# Appendix: The Huzinaga–Cantu equation and core leakage at a finite level shift

## A.1 Premises and conventions

The many-electron state is a single Slater determinant of orthonormal spin orbitals. The core orbitals $\phi_c$ are prescribed and frozen, and may belong to the central atom or to its neighbours. The valence orbitals $\phi_v,\phi_w$ are varied. All orbitals lie in a finite-dimensional one-electron space, on which the operators below act.

The Hamiltonian consists of the Coulomb repulsion and a Hermitian one-electron operator $h$, which may include a relativistic pseudopotential and a fixed embedding potential. With $i,j$ running over all occupied orbitals, core and valence, the energy is

$$E=\sum_i h_{ii}+\frac12\sum_{ij}\big(\langle ij|ij\rangle-\langle ij|ji\rangle\big),\tag{A1}$$

where $\langle ij|kl\rangle$ is the Coulomb integral with the first electron in orbitals $i,k$ and the second in $j,l$. The Fock operator $F$ has the matrix elements

$$F_{mn}=\langle\phi_m|F|\phi_n\rangle=h_{mn}+\sum_j\big(\langle mj|nj\rangle-\langle mj|jn\rangle\big).\tag{A2}$$

It is Hermitian. The sums over occupied orbitals are traces, so $E$ and $F$ are unchanged by unitary mixing within the core set or within the valence set.

The projectors onto the core space and its complement are

$$P=\sum_c|\phi_c\rangle\langle\phi_c|,\qquad Q=1-P.$$

We use the freedom of mixing within the core to make $F_{cc'}=\epsilon_c\delta_{cc'}$, which defines the core levels $\epsilon_c$. The core is called an *eigen-core* if $F\phi_c=\epsilon_c\phi_c$ for every $c$, that is, if $QFP=0$. Otherwise it is called *inexact*, and $\epsilon_c$ is an expectation value.

## A.2 Variation at fixed core

Each valence orbital appears in the double sum of (A1) once as $i$ and once as $j$. The two contributions are equal and cancel the factor $1/2$, so that

$$\delta E=\sum_v\langle\delta\phi_v|F|\phi_v\rangle+\text{c.c.}$$

The constraints are $\langle\phi_v|\phi_w\rangle=\delta_{vw}$ and $\langle\phi_v|\phi_c\rangle=0$. With a Hermitian matrix of multipliers $\Lambda_{wv}$ and complex multipliers $\mu_{cv}$, the real functional to be made stationary is

$$\Omega=E-\sum_{vw}\Lambda_{wv}\big(\langle\phi_v|\phi_w\rangle-\delta_{vw}\big)-\sum_{cv}\big(\mu_{cv}\langle\phi_v|\phi_c\rangle+\text{c.c.}\big).$$

The real and imaginary parts of $\delta\phi_v$ are independent, so the coefficient of $\langle\delta\phi_v|$ vanishes:

$$F\phi_v=\sum_w\phi_w\Lambda_{wv}+\sum_c\phi_c\,\mu_{cv}.\tag{A3}$$

The scalar product with $\phi_c$ gives $\mu_{cv}=F_{cv}$, so the last sum is $PF\phi_v$. A unitary mixing of the valence orbitals diagonalises $\Lambda$ without changing $F$. Calling its eigenvalues $\epsilon_v$, we obtain

$$(F-PF)\,\phi_v=\epsilon_v\phi_v,\qquad P\phi_v=0.\tag{A4}$$

## A.3 The Hermitian equation and its spectrum

The operator in (A4) is not Hermitian when $PF\neq FP$. Since $FP\phi_v=0$, the term $FP$ can be subtracted from it without changing its action on $\phi_v$. This gives the **Huzinaga–Cantu equation**

$$H\phi_v=\epsilon_v\phi_v,\qquad H=F-PF-FP,\tag{A5}$$

in which $H$ is Hermitian and depends on the valence orbitals through (A2).

To find its spectrum, insert $1=P+Q$:

$$F=PFP+PFQ+QFP+QFQ,$$

$$PF=PFP+PFQ,\qquad FP=PFP+QFP.$$

The off-diagonal blocks cancel in (A5), and the core block is subtracted twice:

$$H=QFQ-PFP.\tag{A6}$$

Thus $H$ commutes with $P$, and $H\phi_c=-\epsilon_c\phi_c$ for an eigen-core and an inexact core alike. The remaining eigenvalues are those of $QFQ$ in the complement of the core.

Conversely, let $H\psi=\epsilon\psi$. Applying $P$ gives $(PFP+\epsilon)P\psi=0$, so $P\psi=0$ whenever $\epsilon$ differs from every $-\epsilon_c$. Such a solution satisfies (A4), and its orthogonality to the core need not be imposed separately. A valence level lies below all the reflected core levels if

$$\epsilon_v<-\epsilon_c\quad\text{for every }c.\tag{A7}$$

Adding a constant to $F$ moves the two sides of (A7) in opposite directions, so this condition refers to the chosen zero of energy.

For an eigen-core, $PF=FP=\sum_c\epsilon_c|\phi_c\rangle\langle\phi_c|$, and (A5) becomes

$$\Big(F-2\sum_c\epsilon_c|\phi_c\rangle\langle\phi_c|\Big)\phi_v=\epsilon_v\phi_v.\tag{A8}$$

Each core level is moved by $-2\epsilon_c$, from $\epsilon_c$ to $-\epsilon_c$.

## A.4 A finite level shift

Now replace $H$ by the level-shift operator

$$F_B=F+\sum_cB_c|\phi_c\rangle\langle\phi_c|,\tag{A9}$$

with real shifts $B_c$. The operator $F$ is held fixed at the solution of (A5). The shift acts within the core block and leaves the coupling $PFQ+QFP$ in place. In particular, the choice $B_c=-2\epsilon_c$ of (A8) gives

$$F_B-H=PF+FP-2PFP=PFQ+QFP,$$

which vanishes for an eigen-core and does not vanish for an inexact core.

Let $\phi_u$, with levels $\epsilon_u$, be the eigenfunctions of $H$ in the complement of the core, occupied or empty. Insert $\psi=\sum_ub_u\phi_u+\sum_ca_c\phi_c$ into $F_B\psi=\epsilon\psi$ and project onto $\phi_c$ and $\phi_u$:

$$(\epsilon_c+B_c-\epsilon)\,a_c+\sum_uF_{cu}b_u=0,$$

$$(\epsilon_u-\epsilon)\,b_u+\sum_cF_{uc}a_c=0.$$

For $\epsilon\neq\epsilon_c+B_c$ the first equation can be solved for $a_c$ and substituted into the second:

$$a_c=-\frac{\sum_uF_{cu}b_u}{\epsilon_c+B_c-\epsilon},\qquad(\epsilon_u-\epsilon)\,b_u=\sum_{c,u'}\frac{F_{uc}F_{cu'}}{\epsilon_c+B_c-\epsilon}\,b_{u'}.\tag{A10}$$

We follow the solution that tends to one of these functions, now labelled $\phi_v$, as the coupling is removed, and we set $b_v=1$. Two premises are added. The level $\epsilon_v$ is nondegenerate within its symmetry block, and the shifted core levels lie above it:

$$D_c=\epsilon_c+B_c-\epsilon_v>0.$$

Multiply every $F_{cu}$ by a counting parameter $\eta$, to be set to 1 afterwards. The second equation of (A10) contains $\eta$ as $\eta^2$. Hence $\epsilon-\epsilon_v$ and the $b_u$ with $u\neq v$ are even in $\eta$ and are $O(\eta^2)$. To leading order we may therefore put $\epsilon=\epsilon_v$ in the denominators and keep the term $b_v$ alone in the sums. The first equation of (A10) then gives the **core admixture**,

$$a_c=-\frac{F_{cv}}{\epsilon_c+B_c-\epsilon_v}+O(\eta^3).\tag{A11}$$

The second, taken at $u=v$, gives the **lowering** $L=\epsilon_v-\epsilon$:

$$L=L^{(2)}+O(\eta^4),\qquad L^{(2)}=\sum_c\frac{|F_{cv}|^2}{\epsilon_c+B_c-\epsilon_v}.\tag{A12}$$

The leakage, defined as the core weight $W=\langle\psi|P|\psi\rangle/\langle\psi|\psi\rangle$, has the leading term

$$W^{(2)}=\sum_c\frac{|F_{cv}|^2}{D_c^2}.\tag{A13}$$

All three quantities vanish for an eigen-core. For an inexact core and a common shift $B_c=B\to\infty$, the admixture and the lowering fall as $1/B$ and the leakage as $1/B^2$.

For a common shift, the expectation value of the unshifted operator $F$ in the normalised state is $\epsilon-BW=\epsilon_v-L-BW$. Since $BW^{(2)}/L^{(2)}\to1$ as $B\to\infty$, omitting the shift term from the expectation value doubles the leading error.

## A.5 A block with one valence function

Suppose that a symmetry block contains one valence function and any number of core functions, with at least one $F_{cv}\neq0$. Without any expansion, (A10) reduces to

$$a_c=-\frac{F_{cv}}{D_c+L},\qquad L=\sum_c\frac{|F_{cv}|^2}{D_c+L},\qquad W=\frac{\sum_c|a_c|^2}{1+\sum_c|a_c|^2}.\tag{A14}$$

For $L\geq0$ the left side of the middle equation rises from zero without bound, while the right side is positive and falls. There is therefore one positive root, which gives the lowest level of the block. For a single core function the equation is quadratic, and

$$L=\sqrt{\tfrac14D_c^2+|F_{cv}|^2}-\tfrac12D_c.\tag{A15}$$

For positive $D_c$ and $L$,

$$\frac1{D_c}-\frac{L}{D_c^2}<\frac1{D_c+L}<\frac1{D_c}.$$

Multiplying by $|F_{cv}|^2$ and summing gives $L^{(2)}-LW^{(2)}<L<L^{(2)}$, or

$$\frac{L^{(2)}}{1+W^{(2)}}<L<L^{(2)}.\tag{A16}$$

The second-order formula thus overestimates $L$ by a fraction smaller than $W^{(2)}$.

In such a block $\psi=\phi_v+\sum_ca_c\phi_c$. If $\phi_v$ is occupied, replacing it by $\psi$ adds multiples of the core columns to one column of the Slater determinant, which leaves the determinant unchanged. The many-electron state and its energy are the same as before, so the lowering $L$ is spurious.

## A.6 Illustration: frozen O²⁻ neighbours of Cr³⁺ in MgO

Consider a model of Cr³⁺ on a cation site of rock-salt MgO, with six O²⁻ ions on the $\pm x$, $\pm y$ and $\pm z$ axes. The frozen core consists of their $2s$ and $2p$ orbitals, taken to be orthonormal and to have no Fock matrix elements with one another. The complement consists of five $d$-like orbitals orthogonal to this core. Three electrons of parallel spin occupy the $t_{2g}$ orbitals, the $e_g$ orbitals are empty, and we treat that spin direction.

The following parameters are assumed, so the results are those of the model.

- The oxygen levels are $\epsilon_s$ = −25 eV and $\epsilon_p$ = −10 eV.
- The $t_{2g}$ level is assumed to lie half a band gap above $\epsilon_p$. With the MgO gap of 7.83 eV (compiled value, Miglio 2020), this gives $\epsilon_t$ = −6.085 eV.
- The orbital splitting is $\Delta=\epsilon_e-\epsilon_t$ = 2 eV, so the $e_g$ level is $\epsilon_e$ = −4.085 eV.
- The couplings have two-centre form. A $d$ orbital of $\sigma$ symmetry about a bond couples to that ligand's $2s$ orbital by $V_s$ = 1.5 eV and to its $2p_\sigma$ orbital by $V_\sigma$ = 1.2 eV. One of $\pi$ symmetry couples to the parallel $2p_\pi$ orbital by $V_\pi$ = 0.6 eV.

The orbital $d_{z^2}$ has $\sigma$ amplitude 1 towards the two axial ligands and $-1/2$ towards the other four, and the squares sum to 3. The orbital $d_{xy}$ has $\pi$ amplitude $\pm1$ towards the four ligands in its plane, and the squares sum to 4. Each couples to the normalised ligand combinations formed with these amplitudes, and octahedral symmetry gives the same blocks for their partners. With the $d$ orbital listed first, the blocks of $F_B$ are

$$F_B^{(t)}=\begin{pmatrix}\epsilon_t&2V_\pi\\2V_\pi&\epsilon_p+B_p\end{pmatrix},\qquad F_B^{(e)}=\begin{pmatrix}\epsilon_e&\sqrt3V_s&\sqrt3V_\sigma\\\sqrt3V_s&\epsilon_s+B_s&0\\\sqrt3V_\sigma&0&\epsilon_p+B_p\end{pmatrix}.$$

By (A6), the corresponding blocks of $H$ are $\mathrm{diag}(\epsilon_t,-\epsilon_p)$ and $\mathrm{diag}(\epsilon_e,-\epsilon_s,-\epsilon_p)$. Condition (A7) holds, and the Huzinaga–Cantu equation returns the splitting $\Delta$ with zero leakage.

The level-shift operator instead gives the splitting $\Delta_B=\Delta-L_e+L_t$. In the table, $L_t$ follows from (A15), $L_e$ and $W_e$ from (A14), and $L_e^{(2)}$ from (A12). Every $D_c$ is positive in each row.

| Shift | $L_t$ (meV) | $L_e$ (meV) | $L_e^{(2)}$ (meV) | $W_e$ | $\Delta_B$ (eV) |
|---|---|---|---|---|---|
| $B_c=-2\epsilon_c$ | 89.0 | 524 | 539 | 0.0272 | 1.565 |
| $B$ = 50 eV | 31.2 | 327 | 330 | 0.00989 | 1.704 |
| $B$ = 200 eV | 7.34 | 59.9 | 59.9 | 3.25 × 10⁻⁴ | 1.947 |
| $B$ = 1000 eV | 1.45 | 11.2 | 11.2 | 1.14 × 10⁻⁵ | 1.990 |

The first row applies the eigen-core form (A8) to this inexact core. The $2p_\sigma$ admixture in the $e_g$ orbital is then −0.142, against −0.148 from (A11). The second-order lowering exceeds $L_e$ by 2.88 %, within the bound $W_e^{(2)}$ = 2.98 % set by (A16).

In every row $L_e>L_t$, so the leakage reduces the splitting, by 21.7 % in the first row. For a large common shift, (A12) gives

$$\Delta-\Delta_B\simeq\frac{3V_s^2+3V_\sigma^2-4V_\pi^2}{B}.$$

The numerator is 9.63 eV², so bringing the error in the model's splitting down to 1 meV requires a shift of about 9600 eV.

The full error $\Delta-\Delta_B=L_e-L_t$ is compared with this large-shift estimate in the figure, which also shows the two lowerings as functions of the common shift $B$, with the levels and couplings fixed at the values above. At small shifts, where the shifted $2s$ level lies close above $\epsilon_e$, the error is dominated by $L_e$ and lies well above the estimate. At large shifts it joins the estimate and falls only as $1/B$, so it is slow to reach the target of 1 meV marked by the horizontal line.

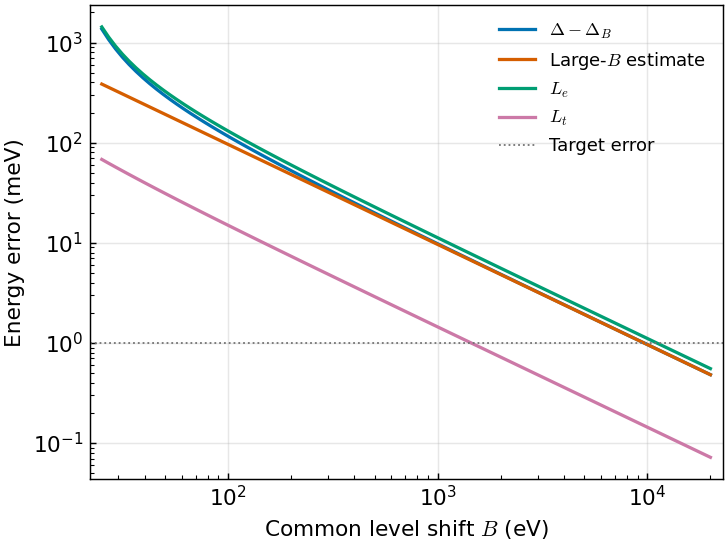

